Dear colleague,

A nonlocal effective core potential (ECP) changes the velocity operator of the valence electrons, and with it their oscillator-strength sum and their coupling to a magnetic field. I derive these changes in turn and then evaluate them for a model of SnH₄ with an ECP on tin.

**Premises**

I use Hartree atomic units. The electron has charge $-1$ and kinetic momentum $\mathbf p+\mathbf A$, with $\mathbf B=\nabla\times\mathbf A$. The nuclei are fixed, and the one carrying the ECP is at the coordinate origin. The core is inert, so all properties below belong to the $N$ valence electrons. Their field-free Hamiltonian is

$$H=\sum_{i=1}^{N}\left(\tfrac12p_i^2+V_i\right)+U.\qquad(1)$$

Here $U$ multiplies the wavefunction by a function of the positions; it contains the local part of the ECP, the attraction to the other nuclei and the electron repulsion. The nonlocal part acts as

$$(V\psi)(\mathbf r)=\int V(\mathbf r,\mathbf r')\,\psi(\mathbf r')\,d^3r',$$

with a real, symmetric, spin-free kernel. Scalar-relativistic effects are taken to be contained in $U$ and $V$.

The states $|n\rangle$ are a complete set of eigenstates of $H$, with excitation energies $\omega_n=E_n-E_0$. Sums over $n$ omit the ground state, include any continuum and are assumed to converge. The ground state is a nondegenerate singlet, so the spin Zeeman operator annihilates it and drops out. Between many-electron states, or next to $H$, a one-electron operator $o$ stands for its sum over the electrons, and I write $o_{n0}=\langle n|o|0\rangle$ and $\langle o\rangle=o_{00}$.

**The velocity**

Heisenberg's equation defines the velocity as $\mathbf v=i[H,\mathbf r]$. The function $U$ commutes with $\mathbf r$, and $[x,p_x]=i$ gives $i[\tfrac12p^2,x]=p_x$. Therefore

$$\mathbf v=\mathbf p+\mathbf w,\qquad \mathbf w=i[V,\mathbf r].\qquad(2)$$

A coordinate to the left of $V$ multiplies the kernel by its value at $\mathbf r$, and one to the right multiplies it by its value at $\mathbf r'$. Hence

$$\mathbf w(\mathbf r,\mathbf r')=-i(\mathbf r-\mathbf r')\,V(\mathbf r,\mathbf r'),\qquad(3)$$

which vanishes for a local kernel, proportional to $\delta(\mathbf r-\mathbf r')$.

Taking the commutator $i[H,x]$ between eigenstates gives $(v_x)_{n0}=i\omega_nx_{n0}$. The oscillator strength for polarisation along $x$ thus has two equal forms,

$$f_n=2\omega_n|x_{n0}|^2=\frac{2|(v_x)_{n0}|^2}{\omega_n}.\qquad(4)$$

This is the length–velocity equivalence. It is a property of the field-free eigenstates, and the operator in it is $\mathbf v$, with $\mathbf w$ included.

**The sum rule**

Expand $[x,[H,x]]=2xHx-x^2H-Hx^2$ and insert the complete set of states. The ground-state expectation value is $2\sum_n\omega_n|x_{n0}|^2$, which is the sum of the $f_n$. On the other hand, Eq. (2) gives $[H,x]=-ip_x+[V,x]$, and $[x,-ip_x]=1$ for each electron. Operators of different electrons commute, so

$$S\equiv\sum_nf_n=N+\Delta,\qquad \Delta=\langle[x,[V,x]]\rangle.\qquad(5)$$

By the rule that gave Eq. (3), the double commutator has the kernel $-(x-x')^2V(\mathbf r,\mathbf r')$. The correction to the electron count is thus a second moment of the nonlocality.

For the magnetic problem I also need the sum formed with $\mathbf p$ in place of $\mathbf v$,

$$S_p=2\sum_n\frac{|(p_x)_{n0}|^2}{\omega_n}.$$

Put $p_x=v_x-w_x$. Since $(v_x)_{0n}=-i\omega_nx_{0n}$, completeness reduces the cross term to

$$\sum_n\frac{(v_x)_{0n}(w_x)_{n0}+\text{c.c.}}{\omega_n}=-i\langle[x,w_x]\rangle=\Delta.$$

It enters $S_p$ with the factor $-2$, and Eq. (5) then gives

$$S_p=N-\Delta+2\sum_n\frac{|(w_x)_{n0}|^2}{\omega_n}.\qquad(6)$$

To first order in $V$, the sums $S$ and $S_p$ depart from $N$ by equal and opposite amounts.

**The kernel in a vector potential**

I now require gauge covariance. Under $\mathbf A\to\mathbf A+\nabla\chi$, the Hamiltonian must become $e^{-i\chi}H_Ae^{i\chi}$, with $\chi$ summed over the electrons. This transformation is unitary and leaves the energies unchanged. The kinetic term meets the requirement, because

$$(\mathbf p+\mathbf A+\nabla\chi)\,e^{-i\chi}\psi=e^{-i\chi}(\mathbf p+\mathbf A)\psi,$$

and $U$ meets it because it commutes with $\chi$. The nonlocal term must therefore obey

$$V_{A+\nabla\chi}(\mathbf r,\mathbf r')=e^{-i[\chi(\mathbf r)-\chi(\mathbf r')]}\,V_A(\mathbf r,\mathbf r').\qquad(7)$$

A field-independent kernel that is nonzero for some $\mathbf r\ne\mathbf r'$ violates Eq. (7), since $\chi$ can be chosen to differ at those two points.

Choose a path for each pair of points, with the same path run backwards when the points are exchanged, and define

$$\Phi(\mathbf r,\mathbf r')=\int_{\mathbf r'}^{\mathbf r}\mathbf A\cdot d\mathbf l.$$

By the gradient theorem, a gauge change adds $\chi(\mathbf r)-\chi(\mathbf r')$ to $\Phi$, whatever the path. If we write $V_A=e^{-i\Phi}M_A$, Eq. (7) becomes $M_{A+\nabla\chi}=M_A$. A kernel is therefore covariant if and only if it is the line-integral phase times a gauge-invariant kernel, and the latter must reduce to $V$ at zero field. As a further premise I take $M_A=V$:

$$V_A(\mathbf r,\mathbf r')=V(\mathbf r,\mathbf r')\exp\left(-i\int_{\mathbf r'}^{\mathbf r}\mathbf A\cdot d\mathbf l\right).\qquad(8)$$

This kernel is Hermitian because $\Phi$ changes sign when the points are exchanged. Covariance has left the path open.

**Light in the dipole approximation**

Let $A(t)$ be uniform and directed along $x$, with electric field $\mathcal E=-dA/dt$. Every path gives $\Phi=A(x-x')$, and $H_A=e^{-iAx}He^{iAx}$. Expanding the kinetic term and Eq. (8), and recognising the kernels found above, we get

$$H_A=H+Av_x+\tfrac12A^2\left(N+[x,[V,x]]\right)+O(A^3).\qquad(9)$$

The linear coupling is the velocity of Eq. (2), and the quadratic coupling is the operator of the sum rule (5).

Substitute $\Psi=e^{-iAx}\Psi'$ in $i\,\partial_t\Psi=H_A\Psi$. The time derivative of the exponential supplies a term in $dA/dt$, leaving

$$i\,\partial_t\Psi'=(H+\mathcal Ex)\Psi'.$$

With the phase in place, the velocity gauge and the length gauge describe the same dynamics to all orders in the field.

**A uniform magnetic field**

Take $\mathbf B$ along $z$ and a gauge origin $\mathbf G$:

$$\mathbf A=\tfrac12\mathbf B\times(\mathbf r-\mathbf G)=\tfrac12\mathbf B\times\mathbf r+\mathbf a,\qquad \mathbf a=-\tfrac12\mathbf B\times\mathbf G.$$

Moving the origin is the gauge change $\chi=\mathbf a\cdot\mathbf r$. With Eq. (8), the energy is therefore independent of $\mathbf G$, and so is the magnetisability $\xi=-\partial^2E_0/\partial B^2$ at $B=0$. If $H_A=H+Bh_1+B^2h_2+\dots$, second-order perturbation theory gives

$$\xi=-2\langle h_2\rangle+2\sum_n\frac{|(h_1)_{n0}|^2}{\omega_n}.\qquad(10)$$

I evaluate this for two paths. Path C runs straight from $\mathbf r'$ to the core centre and straight on to $\mathbf r$. On both legs $\mathbf B\times\mathbf r$ is perpendicular to the path and contributes nothing. Path L is the straight line from $\mathbf r'$ to $\mathbf r$. As $\mathbf A$ is linear in position, its integral is the midpoint value dotted into $\mathbf r-\mathbf r'$. The phases are

$$\Phi_C=\mathbf a\cdot(\mathbf r-\mathbf r'),\qquad \Phi_L=\Phi_C+\tfrac12B\tau,\qquad \tau=x'y-y'x.$$

Their difference is the flux through the triangle with corners $\mathbf 0$, $\mathbf r'$ and $\mathbf r$, which is gauge invariant.

We may now set $\mathbf G=0$. For path C the phase vanishes, so $h_1=\tfrac12L_z$ and $h_2=\tfrac18(x^2+y^2)$, where $\mathbf L=\mathbf r\times\mathbf p$. Then

$$\xi_C=-\tfrac14\langle x^2+y^2\rangle+\tfrac12\sum_n\frac{|(L_z)_{n0}|^2}{\omega_n}.\qquad(11)$$

For path L, expand $e^{-iB\tau/2}=1-\tfrac i2B\tau-\tfrac18B^2\tau^2+\dots$. The kernel $-i\tau V$ belongs to the operator $i(xVy-yVx)=(\mathbf r\times\mathbf w)_z$, and the kernel $\tau^2V$ belongs to

$$K=y^2Vx^2+x^2Vy^2-2\,xy\,V\,xy.$$

Thus $h_1=\tfrac12(\mathbf r\times\mathbf v)_z$ and $h_2=\tfrac18(x^2+y^2-K)$, giving

$$\xi_L=-\tfrac14\langle x^2+y^2-K\rangle+\tfrac12\sum_n\frac{|[(\mathbf r\times\mathbf v)_z]_{n0}|^2}{\omega_n}.\qquad(12)$$

**What happens without the phase**

Keep the bare kernel $V$ and put $\mathbf G=(d,0,0)$. Now

$$h_1=\tfrac12(L_z-d\,p_y),\qquad h_2=\tfrac18\left[(x-d)^2+y^2\right].$$

Assume tetrahedral symmetry about the core and a totally symmetric ground state. Then $\langle x\rangle=0$, and $S_p$ is the same along all three axes. Moreover $L_z$ and $p_y$ belong to different irreducible representations, $T_1$ and $T_2$, so their cross term in Eq. (10) vanishes. What remains is

$$\xi_{\rm bare}(d)=\xi_C+\tfrac14d^2\,(S_p-N).\qquad(13)$$

The magnetisability depends quadratically on the distance of the gauge origin from the field axis through the core, with a coefficient given by Eq. (6). Restoring the phase replaces $p_y$ by $v_y$ and $N$ by $N+\Delta$ in the terms in $d^2$, as in Eq. (9). The coefficient becomes $\tfrac14(S-N-\Delta)$, which is zero by the sum rule (5).

**Illustration: a model of SnH₄**

Take $N=8$, with four electrons assigned to tin and one to each hydrogen. I assume independent electrons and replace the whole local potential by a spherical well $\tfrac12\omega_0^2r^2$ centred on tin. Its shells have $\nu=0,1,2,\dots$ quanta and energies $(\nu+\tfrac32)\omega_0$. For the nonlocal part of the tin ECP I assume

$$V=\lambda_s\Pi_s+\lambda_p\Pi_p,$$

where $\Pi_s$ and $\Pi_p$ project on the Gaussian orbitals of the shells $\nu=0$ and $\nu=1$. This potential shifts those two shells by $\lambda_s$ and $\lambda_p$ and leaves all orbitals unchanged. For $\lambda_s<2\omega_0$ and $\lambda_p<\omega_0$ the ground state is $s^2p^6$, or $a_1^2t_2^6$ in tetrahedral labels.

The coordinate $x$ changes $\nu$ by one. Every dipole transition to an empty orbital therefore goes from the $p$ shell to $\nu=2$, at the energy $\Omega=\omega_0-\lambda_p$. Since the orbitals do not depend on $V$, Eqs. (4) and (5) at $V=0$ fix $\sum_n|x_{n0}|^2=4/\omega_0$, and the matrix elements of the momentum remain $(p_x)_{n0}=i\omega_0x_{n0}$. It follows that

$$S=\frac{8\Omega}{\omega_0},\qquad \Delta=-\frac{8\lambda_p}{\omega_0},\qquad S_p=\frac{8\omega_0}{\Omega}.$$

The sums over excited states in Eqs. (11) and (12) vanish. First, $L_z$ annihilates the closed-shell ground state. Second, $xVy-yVx$ annihilates the $s$ orbital, since each of its two products gives $\lambda_pxy$ times that orbital. Acting on a $p$ orbital, the first coordinate leads to $\nu=0$ or $2$, the potential keeps $\nu=0$, and the second coordinate leads back to the filled $p$ shell.

For the expectation values put $\ell^2=1/(2\omega_0)$. In the $s$ orbital, $x^2$ and $y^2$ average to $\ell^2$ and $xy$ to zero. In the basis $p_x,p_y,p_z$, the matrices of $x^2$ and $y^2$ are $\ell^2\,\mathrm{diag}(3,1,1)$ and $\ell^2\,\mathrm{diag}(1,3,1)$, while $xy$ has the element $\ell^2$ between the first two orbitals. Parity forbids elements of these operators between $s$ and $p$. With two electrons per orbital,

$$\langle x^2+y^2\rangle=2(2+10)\ell^2=\frac{12}{\omega_0},$$

$$\langle K\rangle=2\left[2\lambda_s+(14-4)\lambda_p\right]\ell^4=\frac{\lambda_s+5\lambda_p}{\omega_0^2}.$$

Equations (11) to (13) become

$$\xi_C=-\frac3{\omega_0},\qquad \xi_L=\xi_C+\frac{\lambda_s+5\lambda_p}{4\omega_0^2},\qquad \xi_{\rm bare}=\xi_C+\frac{2\lambda_pd^2}{\Omega}.$$

I assume $\omega_0$ = 0.3, $\lambda_s$ = 0.1 and $\lambda_p$ = 0.05 hartree, so the following numbers are the model's and not the molecule's. The length and velocity forms both give $S$ = 6.67, which is the eight electrons plus $\Delta$ = −1.33. The momentum form gives $S_p$ = 9.60. The magnetisabilities are listed in the atomic unit $e^2a_0^2/m_e$ = 7.891 × 10⁻²⁹ J/T².

| Kernel | $d=0$ | $d$ = 3 bohr | $d$ = 6 bohr |
|---|---|---|---|
| Phase along path C | -10.00 | -10.00 | -10.00 |
| Phase along path L | -9.03 | -9.03 | -9.03 |
| No phase | -10.00 | -6.40 | 4.40 |

Without the phase, the model turns from diamagnetic to paramagnetic once the gauge origin is moved beyond $d=\sqrt{3\Omega/(2\omega_0\lambda_p)}$ = 5 bohr. With the phase, either path gives a diamagnetic value that is the same for every origin. The two values differ by 9.7 per cent of $|\xi_C|$, so the path must be stated along with the ECP to define the magnetisability that you compare with a measurement.

Equation (13) gives the parabola in the plot of the model's magnetisability against $d$, drawn for $\omega_0$ = 0.3, $\lambda_s$ = 0.1 and $\lambda_p$ = 0.05 hartree. This result of the bare kernel agrees with $\xi_C$ only at $d=0$ and crosses zero at 5 bohr. With the phase restored, the two paths give horizontal lines, whose separation of 0.97 atomic units is the path dependence that gauge covariance leaves open.

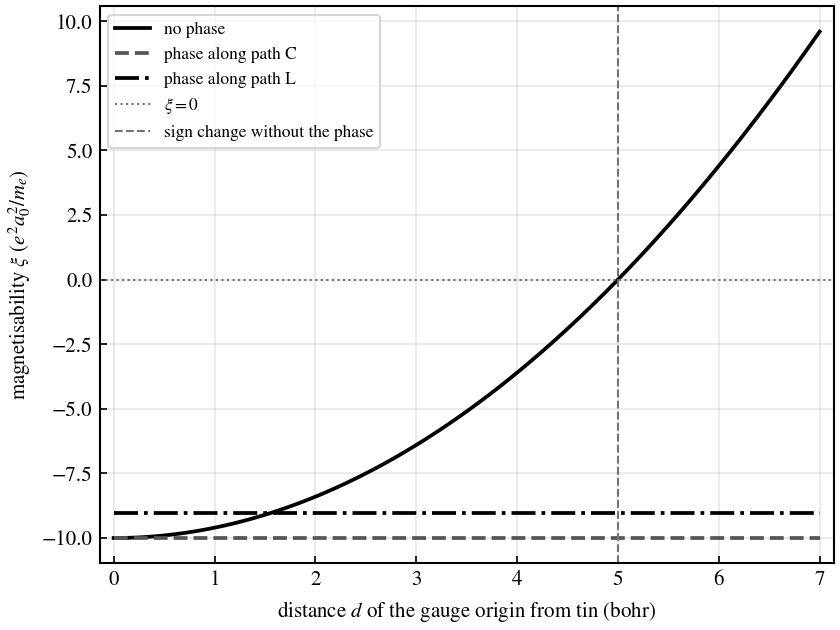

With best wishes